Forward-scattering phonons: a critical temperature linear in the coupling

Conventions. Temperature T stands for k_B T and is an energy, unless kelvin are stated. W is the energy of one dispersionless phonon mode. Frequencies are written as energies, so the electron frequencies are ωₙ = (2n + 1)πT. The electron energy ξ is measured from the Fermi level. The squared coupling |g(q)|², summed over all q, has total weight λW², which defines the dimensionless λ.

The gap equation used below is the Migdal ladder for singlet pairing with bare electron lines:

Δ(k, ωₙ) = T Σₘ Σ_q |g(q)|² K(ωₙ − ωₘ) Δ(k+q, ωₘ) / [ωₘ² + E(k+q)²]

K(ν) = 2W/(W² + ν²), E² = ξ² + Δ²

Coulomb repulsion and diagrams with crossed phonon lines are left out.

Problem 1. Remove the momentum and energy integrals

Let |g(q)|² be concentrated at q = 0, within a range over which ξ and Δ do not change. Reduce the gap equation to an algebraic one for T and E far below W.

Solution. Every factor except |g(q)|² can be taken at q = 0. The sum over q then gives λW², and the equation at k contains no other momentum. No density of states enters, because no integral over ξ is left.

For frequencies far below W the kernel is K = 2/W. With a gap independent of frequency, the remaining sum is

T Σₘ 1/(ωₘ² + E²) = tanh(E/2T)/(2E).

Multiplying by λW² · 2/W and cancelling Δ gives

E = λW tanh(E/2T).

On the Fermi surface ξ = 0 and E = Δ, so

Δ = λW tanh(Δ/2T).

The replacement of K can be checked at the onset of pairing, where E = 0 on the Fermi surface. At zero external frequency the kept part is (2/W) · 1/(4T) = 1/(2TW). The dropped part is

T Σₘ [2/W − K(ωₘ)]/ωₘ² = (2/W) T Σₘ 1/(ωₘ² + W²) = tanh(W/2T)/W².

The ratio of dropped to kept part is at most 2T/W, which is small under the stated premise.

Problem 2. Find Tc and the gap ratio

Solve the algebraic equation at the onset of pairing and at T = 0.

Solution. The function tanh(Δ/2T) is concave for positive Δ and starts with slope 1/(2T). A nonzero solution therefore exists when λW/(2T) exceeds 1. This gives

Tc = λW/2.

As T goes to zero the hyperbolic tangent goes to 1, so

Δ₀ = λW and 2Δ₀/Tc = 4.

At Tc the ratio 2T/W from Problem 1 equals λ. The static kernel is thus consistent for λ much smaller than 1, which is the weak-coupling premise.

Between the two limits, y = Δ/Δ₀ obeys y = tanh(yTc/T). At T = Tc/2 the solution is y = 0.958.

The full kernel K(ωₙ − ωₘ) provides a check. The linearised ladder is an eigenvalue problem in frequency, and pairing sets in where its largest eigenvalue is 1. For λ = 0.01 and T = λW/2, diagonalising it with 100 positive frequencies gives the eigenvalue 0.9851, within two percent of the static value 1.

Problem 3. Find the replica band

Take the normal state at T = 0 and a filled state with ξ < 0. Find the poles of its propagator with the lowest-order self-energy.

Solution. With the same concentrated coupling, the self-energy at imaginary frequency is

Σ(iω) = λW² ∫ (dω′/2π) K(ω − ω′)/(iω′ − ξ).

For ξ < 0 the electron pole lies in the upper half plane. Closing the contour below picks up the phonon pole at ω′ = ω − iW and gives

Σ(iω) = λW²/(iω − ξ + W).

After continuation to real frequency, let x = ω − ξ. The pole condition x = Σ becomes

x² + Wx − λW² = 0, with x± = (W/2)(−1 ± s) and s = √(1 + 4λ).

The upper root is the main band and the lower root is its replica. Their spacing is sW, which is W(1 + 2λ) to first order in λ.

The weight of a pole is 1/(1 − dΣ/dω) = (x + W)²/[(x + W)² + λW²]. Dividing the replica weight by the main weight gives

(s − 1)/(s + 1) = λ to first order in λ.

The replica thus lies about W below the main band, and its relative weight measures the same λ that sets Tc.

Problem 4. Test the ladder against its first vertex correction

Take an electron on the Fermi surface in the normal state. Evaluate the lowest vertex correction for concentrated coupling and a static kernel, first at zero transferred frequency and then at a nonzero one.

Solution. A second phonon line across the vertex adds to the bare vertex 1 the term

V = T Σₘ λW² (2/W) [1/(iωₘ)]² = −2λW · 1/(4T) = −λW/(2T).

At Tc = λW/2 this is V = −1, equal in size to the bare vertex.

For a nonzero transferred frequency ν the summand contains 1/[ωₘ(ωₘ + ν)] = (1/ν)[1/ωₘ − 1/(ωₘ + ν)]. Each symmetric sum of an odd function vanishes, so V = 0.

The correction therefore acts on the zero-transfer term of the gap equation, and a small λ does not make it small there. The law Tc = λW/2 is a result of the ladder equation. The Tc values below share that premise.

Problem 5. Give the coupling a finite range

Let g(q) be proportional to exp(−qh) in a two-dimensional channel, where h is the distance between the channel and the polar layer. Take a straight Fermi line with velocity v, so that a momentum change q shifts ξ by ħv times the component of q normal to the line. Find how Tc departs from λW/2, using the static kernel.

Solution. The squared coupling falls as exp(−2qh). Normalised to 1 over the plane, it is (2h²/π) exp(−2qh). The natural energy width is

B = ħv/(2h).

Integrating over the momentum component along the Fermi line gives the distribution of energy shifts,

P(ξ) = |x| K₁(|x|)/(πB), x = ξ/B,

where K₁ is the modified Bessel function of the second kind. Its variance is 3B². The linearised gap equation becomes

Δ(ξ) = λW ∫ dξ′ P(ξ − ξ′) [tanh(ξ′/2T)/ξ′] Δ(ξ′).

An energy integral has returned. Two limits can be solved.

Narrow limit, B much smaller than T. Let p = −i d/dξ. To leading order, convolution with P acts as 1 − (3B²/2)p², and the bracket is (1/2T)(1 − ξ²/12T²). The two small terms form a harmonic oscillator, (3B²/2)p² + ξ²/(12T²), whose lowest eigenvalue is the square root of the product of the coefficients, B/(2√2 T). The condition for pairing is then

1 = (λW/2T)[1 − B/(2√2 T)].

To first order in B this gives

Tc = λW/2 − B/(2√2) = λW/2 − ħv/(4√2 h).

Tc falls steadily below the linear law as the energy width grows, and the first-order formula follows the numerical solution closely only while B is small compared with Tc. Plotted is Tc divided by λW/2 against B/Tc, for the linearised gap equation with the static kernel. In these scaled variables no other parameter remains.

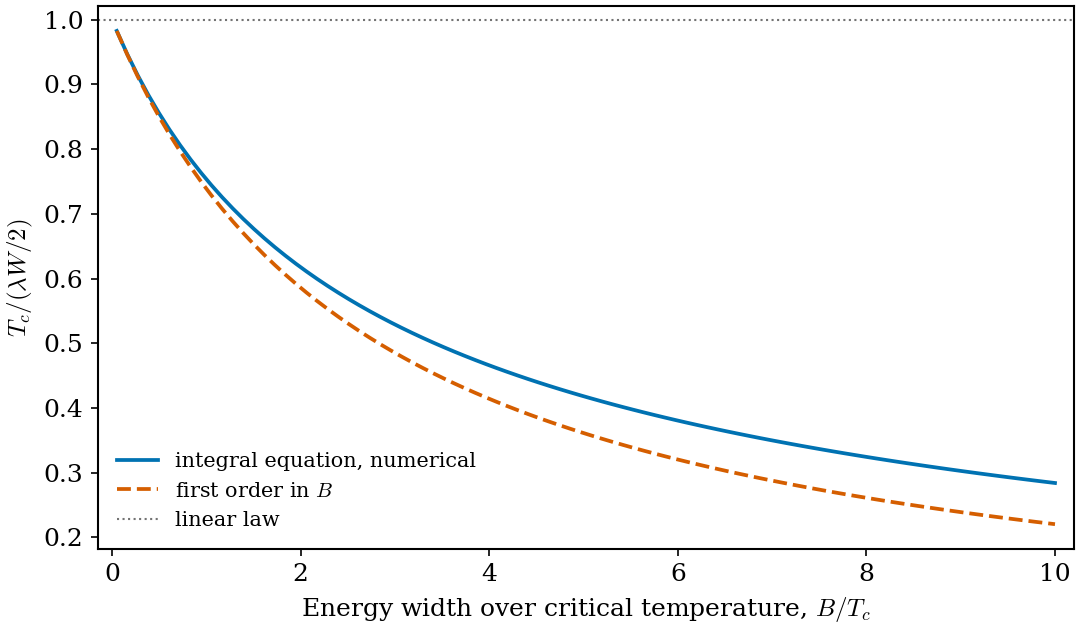

Wide limit, B much larger than T. Both P and the bracket are even and decrease with |ξ|, so their convolution is largest at ξ = 0. Evaluating the gap equation where |Δ| is largest shows that a solution needs λW J(T) ≥ 1, with

J(T) = ∫ dξ P(ξ) tanh(ξ/2T)/ξ = (2/πB) ∫₀^∞ dx K₁(x) tanh(Bx/2T).

Integrate by parts with K₁ = −dK₀/dx, and use K₀(z) = −ln(z/2) − γ for small z, where γ is Euler's constant. With ∫₀^∞ dy ln(y)/cosh²y = ln(π/4) − γ, the result is

J(T) = (2/πB) ln(4B/πT).

Since J falls as T rises, Tc cannot exceed

T* = (4B/π) exp[−πB/(2λW)].

The linear law has given way to an exponential bound. The full kernel satisfies K ≤ 2/W, so with bare lines its frequency dependence cannot raise this bound.

Problem 6. Apply the result to graphene on hexagonal BN

Model the stack by a graphene channel at distance h = 10 nm from an effective polar sheet in the BN. The assumed parameters are W = 100 meV, λ = 0.1 at this distance, and v = 10⁶ m/s. The carrier density is 10¹³ cm⁻². Decide whether the linear law applies, and find what would bring the channel into its range.

Solution. Start with the geometry. With two spins and two valleys, the Fermi wave number is k_F = √(πn) = 0.560 nm⁻¹. The momentum range of the coupling is 1/(2h) = 0.0500 nm⁻¹, less than a tenth of k_F. Scattering is forward in angle, and the Fermi line is treated as straight.

Next, compare energies. The linear law would give

λW/2 = 5 meV, or 58.0 K.

The energy width is B = ħv/(2h) = 32.9 meV, more than five times larger than λW/2. The narrow limit does not apply. The bound from Problem 5 is

T* = 0.238 meV, or 2.77 K,

which is less than a tenth of the linear estimate. At this T* the condition B much larger than T is met. In this model, a coupling that is forward in angle is still too broad in energy for the linear law.

A thicker spacer does not help if the prefactor of g stays fixed. The total weight is then proportional to ∫ d²q exp(−2qh) = π/(2h²), so λ falls as 1/h², while B falls as 1/h. The exponent πB/(2λW) grows in proportion to h, the prefactor 4B/π shrinks, and T* drops.

Now vary the velocity at fixed h, W and λ. Requiring the first-order reduction ħv/(4√2 h) to stay below a tenth of λW/2 gives

v < 4√2 h (λW/2)/(10ħ) = 4.30 × 10⁴ m/s.

Consider a second model channel with the same h, W and λ, a straight Fermi line and an assumed velocity of 2 × 10⁴ m/s. Its width is B = 0.658 meV, and the narrow limit gives

Tc = 4.77 meV, or 55.3 K.

Putting this temperature back into the integral equation and diagonalising it on an energy grid gives a largest eigenvalue of 1.001, within half a percent of the required 1.

For concentrated coupling with the same W and λ, Problem 3 gives the replica of a filled state in the normal state at T = 0. The replica lies 118 meV below the main band, with relative weight 0.0839.

The design test for Tc linear in λ is therefore ħv/(2h) much smaller than λW/2, together with λ much smaller than 1 and the ladder premise. A coupling range small compared with k_F does not replace the energy condition.